# Fully developed depletion in a horizontal reactor, read backwards

Far downstream in a channel of height $h$, with parabolic flow of mean velocity $v$, an absorbing floor and an inert ceiling, the growth rate is proportional to

$$\exp\left(-\lambda_0\frac{Dx}{vh^2}\right),$$

with $\lambda_0$ = 2.43. Here $D$ is the diffusion coefficient of the species that limits growth, and $x$ is the distance from the leading edge of the absorbing floor. The comments below derive the exponent and the prefactor, and use both to infer the transport parameters from a deposition profile.

## The readings and the question

InP grows from trimethylindium in H₂ at a pressure $p$ = 100 mbar and a gas temperature $T$ = 900 K. The channel has height $h$ = 10 mm and width $W$ = 100 mm, and the total molar gas flow is $\dot n$ = 0.005 mol/s. The table gives $J$, the amount of indium deposited per unit area and time, in the unit $J_u$ = 1 µmol m⁻² s⁻¹. The readings are made up for this exercise and rounded as data are. Each has an independent relative standard error $\sigma$ = 2.0 %.

| $x$ (mm) | $J/J_u$ |
|---|---|
| 10 | 41.5 |
| 20 | 30.8 |
| 40 | 22.5 |
| 60 | 16.1 |
| 80 | 12.3 |
| 100 | 8.86 |
| 120 | 6.83 |
| 140 | 4.91 |

Find $D$ and the inlet mole fraction $X_0$ of trimethylindium, with their errors.

## 1. At "absorbing floor and inert ceiling": the premises

Let $y$ be the height above the floor and $\eta=y/h$. The model is the following.

- The flow is steady and two-dimensional, so the side walls play no part. The gas is ideal, with uniform $T$ and $p$. With $R$ the gas constant, the mean velocity is $v=\dot nRT/(pWh)$ = 3.74 m/s.
- The velocity profile is $v\,w(\eta)$ with $w=6\eta(1-\eta)$, already established at $x=0$. The mean of $w$ over the height is 1.
- Indium travels as one dilute species with constant $D$ and is not lost in the gas. At $x=0$ its concentration is uniform, $c_0=X_0p/(RT)$.
- Phosphorus is in excess, and each indium atom that reaches the floor is bound as InP. Hence $c=0$ at the floor, and the growth rate is $J$ times the molar volume of the solid.
- No indium crosses the ceiling.
- Diffusion along the flow is left out. Comment 11 restores it.

The balance of convection and transverse diffusion, $vw\,\partial c/\partial x=D\,\partial^2c/\partial y^2$, then becomes

$$w\,\frac{\partial c}{\partial\xi}=\frac{\partial^2c}{\partial\eta^2},\qquad \xi=\frac{Dx}{vh^2},\tag{1}$$

and the flux into the floor is $J=(D/h)\,\partial c/\partial\eta$ at $\eta=0$.

## 2. At the number: the Graetz eigenvalue

A product $\phi(\eta)e^{-\lambda\xi}$ solves (1) if

$$\phi''+\lambda w\phi=0,\qquad \phi(0)=0,\qquad \phi'(1)=0.\tag{2}$$

We normalise by $\phi'(0)=1$. Multiplying by $\phi$ and integrating gives $\lambda\int w\phi^2\,d\eta=\int\phi'^2\,d\eta$, so the eigenvalues are positive. Here and below, integrals over $\eta$ run from 0 to 1.

Put $s=2\eta-1$ and $\kappa^2=3\lambda/8$. The equation becomes $d^2\phi/ds^2+\kappa^2(1-s^2)\phi=0$, whose even and odd solutions are

$$E(s)=e^{-\kappa s^2/2}M\left(\tfrac{1-\kappa}{4},\tfrac12,\kappa s^2\right),\qquad O(s)=s\,e^{-\kappa s^2/2}M\left(\tfrac{3-\kappa}{4},\tfrac32,\kappa s^2\right).$$

$M$ is Kummer's confluent hypergeometric function, and primes on $E$ and $O$ mean $d/ds$. The Wronskian $EO'-OE'$ is constant and equals its value 1 at $s=0$. The combination

$$\phi=\tfrac12\left[O(1)E(s)+E(1)O(s)\right]$$

therefore vanishes at the floor, $s=-1$, and has unit slope in $\eta$ there. The ceiling condition is $O(1)E'(1)+E(1)O'(1)=0$, which the Wronskian reduces to

$$1+2\,O(1)E'(1)=0.\tag{3}$$

Its positive roots $\kappa_0<\kappa_1<\dots$ give $\lambda_n=8\kappa_n^2/3$. The lowest is $\kappa_0$ = 0.95467, so $\lambda_0$ = 2.4304.

## 3. At "proportional to": the prefactor

The exponent does not contain $X_0$, so the inverse problem needs the amplitude too. By the Sturm–Liouville theorem the $\phi_n$ are complete and orthogonal with weight $w$. Write $N_n=\int w\phi_n^2\,d\eta$. Integrating (2) once gives $\int w\phi_n\,d\eta=1/\lambda_n$. The uniform inlet profile thus has the expansion $1=\sum G_n\phi_n$ with $G_n=1/(\lambda_nN_n)$, and

$$J=\frac{Dc_0}{h}\sum_{n\ge0}G_ne^{-\lambda_n\xi}.\tag{4}$$

The flow-weighted mean concentration $c_b=\int wc\,d\eta$ is

$$c_b=c_0\sum_{n\ge0}B_ne^{-\lambda_n\xi},\qquad B_n=\frac{G_n}{\lambda_n}.\tag{5}$$

Each $B_n$ is positive, and setting $\xi=0$ gives $\sum B_n=1$. So $B_n$ is the share of the indium supply that mode $n$ carries into the channel.

| $n$ | $\lambda_n$ | $G_n$ | $B_n$ |
|---|---|---|---|
| 0 | 2.4304 | 2.177 | 0.8956 |
| 1 | 23.591 | 1.427 | 0.0605 |
| 2 | 66.162 | 1.194 | 0.0180 |
| 3 | 130.09 | 1.064 | 0.00818 |

## 4. At the number again: why it is a Sherwood number

Define $\mathrm{Sh}=Jh/(Dc_b)$. Integrating (1) over the height gives the indium balance $vh\,dc_b/dx=-J$, which is $-d\ln c_b/d\xi=\mathrm{Sh}$. From (4) and (5),

$$\mathrm{Sh}=\frac{\sum\lambda_nB_ne^{-\lambda_n\xi}}{\sum B_ne^{-\lambda_n\xi}}.$$

This is a mean of the eigenvalues with positive weights. It exceeds $\lambda_0$ and tends to $\lambda_0$ as $\xi\to\infty$. In that limit $J$ and $c_b$ decay at the same rate, and the Sherwood number is the lowest eigenvalue.

The identity depends on two conventions. With the hydraulic diameter $2h$ in place of $h$, the limiting Sherwood number is 4.86. With the unweighted mean $\int c\,d\eta$ in place of $c_b$, it is $1/\int\phi_0\,d\eta$ = 2.57. The coefficient of $Dx/(vh^2)$ in the exponent is the one formed with $h$ and $c_b$.

## 5. At "far downstream": how far

Write the leading term of (4) as $J_*e^{-kx}$, with

$$k=\frac{\lambda_0D}{vh^2},\qquad J_*=\frac{G_0Dc_0}{h}.\tag{6}$$

Since $\xi=kx/\lambda_0$, the full profile is

$$\ln\frac{J}{J_*}=-kx+\varepsilon,\qquad \varepsilon=\ln\left[1+\sum_{n\ge1}\frac{G_n}{G_0}e^{-(\lambda_n/\lambda_0-1)kx}\right].\tag{7}$$

The entrance term $\varepsilon$ is positive and decreases with $x$. We call a station far downstream when the $n=1$ term in the bracket is below $\sigma$, that is, when

$$kx>\frac{\ln\left[G_1/(G_0\sigma)\right]}{\lambda_1/\lambda_0-1}.\tag{8}$$

For the stated $\sigma$ the right side is 0.401. The criterion contains the unknown $k$, so we fit a trial set of stations and check it afterwards.

## 6. What slope and intercept determine

Solve (6) for $D$ and $c_0$, and insert $v=\dot nRT/(pWh)$ and $G_0=\lambda_0B_0$:

$$D=\frac{k\,\dot nRT\,h}{\lambda_0\,pW},\qquad X_0=\frac{J_*W}{B_0\,k\,\dot n}.\tag{9}$$

The first formula does not contain $J_*$, so a calibration factor common to all readings leaves $D$ unchanged. It contains $h$ to the first power, because at a metered flow $v$ is proportional to $1/h$.

The second formula contains none of $h$, $T$ and $p$. It is a mass balance: $WJ_*/k$ is the leading term integrated over the whole floor, and this equals the share $B_0$ of the supply $X_0\dot n$.

Pressure enters (9) through the product $Dp$. If $D\propto1/p$ at fixed temperature, as the kinetic theory of dilute gases gives, then a change of pressure at fixed $\dot n$, $X_0$ and $T$ alters neither $k$ nor $J_*$.

## 7. The fit

Take the last $m=6$ stations and put $Y_i=\ln(J_i/J_u)$. To first order in $\sigma$, each $Y_i$ has the standard error $\sigma$, so the least-squares weights are equal. With bars for means over these stations, $d_i=x_i-\bar x$ and $S=\sum d_i^2$, minimising $\sum[Y_i-\ln(J_*/J_u)+kx_i]^2$ gives

$$k=-\frac{\sum d_iY_i}{S},\qquad \ln\frac{J_*}{J_u}=\bar Y+k\bar x.\tag{10}$$

The readings give $\bar x$ = 90 mm, $\sqrt S$ = 83.7 mm and $\bar Y$ = 2.349. Then $k$ = 15.02 m⁻¹, the decay length is $1/k$ = 66.6 mm, and $J_*$ = 40.5 µmol m⁻² s⁻¹. The sum of squared residuals divided by $\sigma^2$ is 4.0, against an expectation of $m-2=4$.

Criterion (8) now reads $x$ > 26.7 mm. It admits the six stations used and excludes the first two, so the trial set is consistent. From (9),

$D$ = 23.1 cm²/s and $X_0$ = 60.2 ppm.

These are parameters of the model fitted to the made-up readings, and no measured property of trimethylindium is implied.

## 8. How the scatter carries through

Errors $\delta Y_i$ change the two fitted quantities by $\delta k=-\sum d_i\,\delta Y_i/S$ and $\delta\bar Y=\sum\delta Y_i/m$. For independent errors of variance $\sigma^2$,

$$\operatorname{var}k=\frac{\sigma^2}{S},\qquad \operatorname{var}\bar Y=\frac{\sigma^2}{m},\qquad \operatorname{cov}(k,\bar Y)=-\frac{\sigma^2\sum d_i}{mS}=0.$$

Thus $k$ and $\bar Y$ are uncorrelated, and their contributions add in quadrature. By (9) and (10), $\ln X_0=\bar Y+k\bar x-\ln k$ plus terms free of the readings. To first order,

$$\delta\ln D=\frac{\delta k}{k},\qquad \delta\ln X_0=\delta\bar Y+\left(\bar x-\frac1k\right)\delta k.\tag{11}$$

The relative standard errors are therefore

$$s_D=\frac{\sigma}{k\sqrt S},\qquad s_X=\sigma\sqrt{\frac1m+\frac{(\bar x-1/k)^2}{S}},\tag{12}$$

which come to 1.59 % and 0.99 %. Both errors contain $\delta k$, and their correlation coefficient is

$$\rho=\frac{\bar x-1/k}{\sqrt{S/m+(\bar x-1/k)^2}},$$

here 0.57.

The intercept $J_*$ has the relative error $\sigma\sqrt{1/m+\bar x^2/S}$, or 2.30 %. Adding this in quadrature to the relative error of $k$ would assign 2.80 % to $X_0$, which is too large. An overestimate of $k$ also raises the extrapolated $J_*$, and the two changes oppose each other in the ratio $J_*/k$.

Equation (12) also tells where to measure. Stations centred on $\bar x=1/k$ give the least error in $X_0$, namely $\sigma/\sqrt m$, and make $\rho$ vanish. The error in $D$ depends on the spread of the stations. For $m$ equally spaced stations covering a length $\ell$, $S=m(m+1)\ell^2/[12(m-1)]$, so $s_D$ is inversely proportional to $k\ell$, the number of decay lengths covered.

## 9. How the settings carry through

Let all readings share a relative calibration error $\delta_c$, and all positions an offset $\delta x$ from a misplaced leading edge. Neither changes the slope in (10). They add $\delta_c+k\,\delta x$ to $\ln J_*$. With the errors of the reactor settings, (9) gives the further terms

$$\delta\ln D=\delta\ln h+\delta\ln\dot n+\delta\ln T-\delta\ln p-\delta\ln W,$$

$$\delta\ln X_0=\delta\ln W-\delta\ln\dot n+\delta_c+k\,\delta x.$$

The exercise takes these errors as independent, with the standard errors listed below. The offset has a standard error of 1 mm.

| Source | Contribution to $D$ (%) | Contribution to $X_0$ (%) |
|---|---|---|
| scatter, from (12) | 1.6 | 1.0 |
| height | 2.0 | 0 |
| molar flow | 1.0 | 1.0 |
| temperature | 1.0 | 0 |
| pressure | 0.5 | 0 |
| width | 0.5 | 0.5 |
| calibration | 0 | 3.0 |
| offset | 0 | 1.5 |
| sum in quadrature | 3.0 | 3.7 |

Under the premises of comment 1 the answer is

**$D$ = (23.1 ± 0.7) cm²/s and $X_0$ = (60.2 ± 2.2) ppm.**

The largest contribution is the channel height for $D$ and the calibration for $X_0$. Adding stations reduces neither of them.

## 10. At "far downstream" again: the two unused readings

The entrance term (7) can be evaluated with four modes, and the rest of the series can be bounded. The function $\lambda e^{-\lambda\xi}$ decreases with $\lambda$ for $\lambda>1/\xi$. Since the $B_n$ are positive and sum to 1, it follows for $\xi>1/\lambda_3$ that

$$\sum_{n\ge4}B_n\lambda_ne^{-\lambda_n\xi}\le\left(1-\sum_{n=0}^{3}B_n\right)\lambda_3e^{-\lambda_3\xi}.$$

The first station, at $\xi$ = 0.0618, meets this condition. There the bound is 0.040 % of the leading term, and the ratio falls further downstream.

With no new parameter, (7) predicts $J/J_u$ = 41.4 and 31.4 at the first two stations. The readings 41.5 and 30.8 lie within $2\sigma$ of these values. The leading term by itself gives 34.8 at the first station, more than $5\sigma$ below the reading.

The six fitted readings follow the straight line of the leading term in the plot of $\ln(J/J_u)$ against $x$, while the two unused readings lie above it, close to the four-mode profile (7). Both curves use the fitted $k$ = 15.02 m⁻¹ and $J_*$ = 40.5 µmol m⁻² s⁻¹. The gap between them is the entrance term $\varepsilon$, which falls to about $\sigma$ at the limit set by criterion (8), marked at $x$ = 26.7 mm.

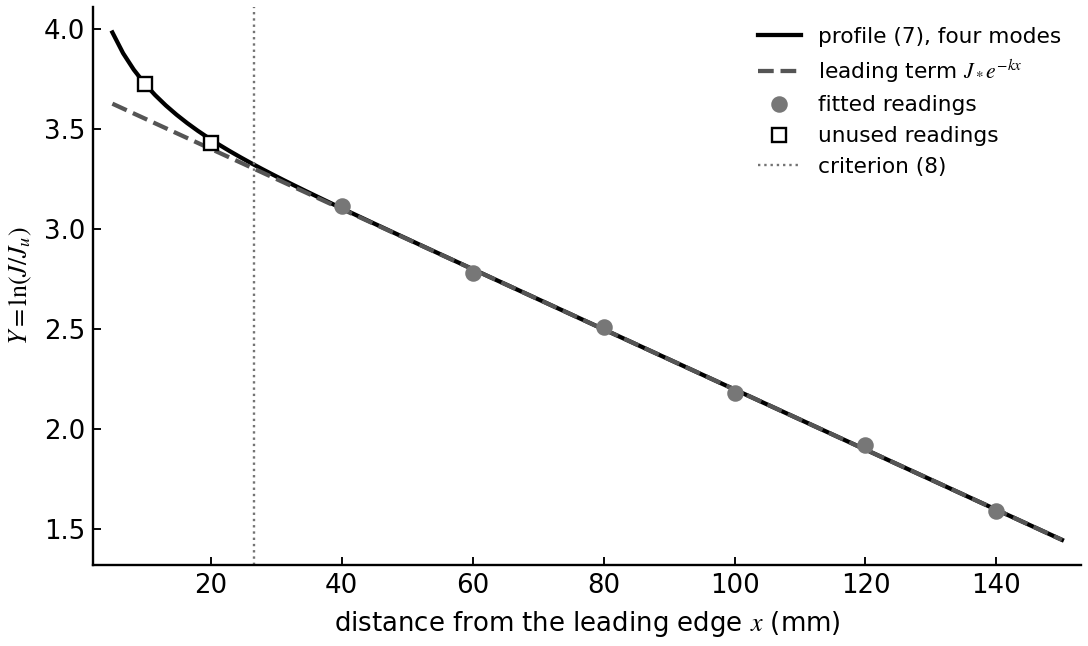

The estimator (10) is linear in the $Y_i$, so the entrance term biases it by

$$\delta k=-\frac{\sum d_i\varepsilon_i}{S},\qquad \delta\bar Y=\bar\varepsilon.$$

Because $\varepsilon$ decreases with $x$, $\delta k$ is positive and $D$ comes out too high. For the six stations, (11) gives biases of 0.17 % in $D$ and 0.12 % in $X_0$, both below the errors from scatter.

A straight line through all eight readings would give $D$ = 24.3 cm²/s. Its error from scatter would fall to 1.1 %, but its entrance bias would be 5.6 %, more than four times that error.

## 11. At "parabolic" and "absorbing": changing the premises

**The velocity profile.** For plug flow, $w=1$, the lowest mode of (2) is proportional to $\sin(\pi\eta/2)$, with eigenvalue $\pi^2/4$ and share $B_0=8/\pi^2$. Now use this sine as a trial function for the parabolic flow. Because $w$ is symmetric about $\eta=1/2$, $\int w\sin^2(\pi\eta/2)\,d\eta=1/2$, and the Rayleigh quotient $\int\phi'^2d\eta/\int w\phi^2d\eta$ is again $\pi^2/4$. The Rayleigh principle then gives $\lambda_0<\pi^2/4$ = 2.467.

Both profiles give a single exponential far downstream, so the straight-line fit cannot distinguish them. Inserting the plug-flow constants into (9) would lower $D$ by 1.5 % and raise $X_0$ by 10.5 %. The choice between these two profiles matters more for the composition than for the diffusion coefficient.

**Surface kinetics and axial diffusion.** Let the floor take up indium at the finite rate $J=k_sc$, and restore the term $D\,\partial^2c/\partial x^2$. Define the Damköhler number $\mathrm{Da}=k_sh/D$ and the Péclet number $\mathrm{Pe}=vh/D$. A mode $\phi e^{-\lambda\xi}$ now obeys

$$\phi''+\left(\lambda w+\frac{\lambda^2}{\mathrm{Pe}^2}\right)\phi=0,\qquad \phi(0)=\frac{\phi'(0)}{\mathrm{Da}},\qquad \phi'(1)=0.$$

Keep $\phi'(0)=1$. Multiply this equation by $\phi_0$, subtract $\phi$ times equation (2) for $\phi_0$, and integrate. The second derivatives leave the boundary term $\phi(0)=1/\mathrm{Da}$, so that

$$\frac1{\mathrm{Da}}+(\lambda-\lambda_0)\int w\phi\phi_0\,d\eta+\frac{\lambda^2}{\mathrm{Pe}^2}\int\phi\phi_0\,d\eta=0.$$

To first order in $1/\mathrm{Da}$ and $1/\mathrm{Pe}^2$, we may put $\phi=\phi_0$ in the integrals and $\lambda=\lambda_0$ in the last term:

$$\frac{\lambda-\lambda_0}{\lambda_0}=-\frac{G_0}{\mathrm{Da}}-\frac{\gamma}{\mathrm{Pe}^2},\qquad \gamma=\frac{\lambda_0}{N_0}\int\phi_0^2\,d\eta,\tag{13}$$

with $\gamma$ = 2.36. Both effects slow the decay. Since (9) divides by $\lambda_0$ where $\lambda$ belongs, it underestimates $D$ by the sum of the two fractions in (13).

The fitted $D$ gives Pe = 16.2. Axial diffusion then accounts for 0.90 %, less than the total error of comment 9, and correcting for it gives $D$ = 23.3 cm²/s.

The kinetic term cannot be evaluated from the downstream readings, because they supply two numbers, $k$ and $J_*$, for the three unknowns $D$, $X_0$ and $k_s$. By (13), it stays below the error from scatter if $\mathrm{Da}>G_0/s_D$ = 137, that is, if $k_s$ exceeds 32 m/s. For a slower surface, the same decay constant implies a diffusion coefficient that exceeds the fitted one by more than that error.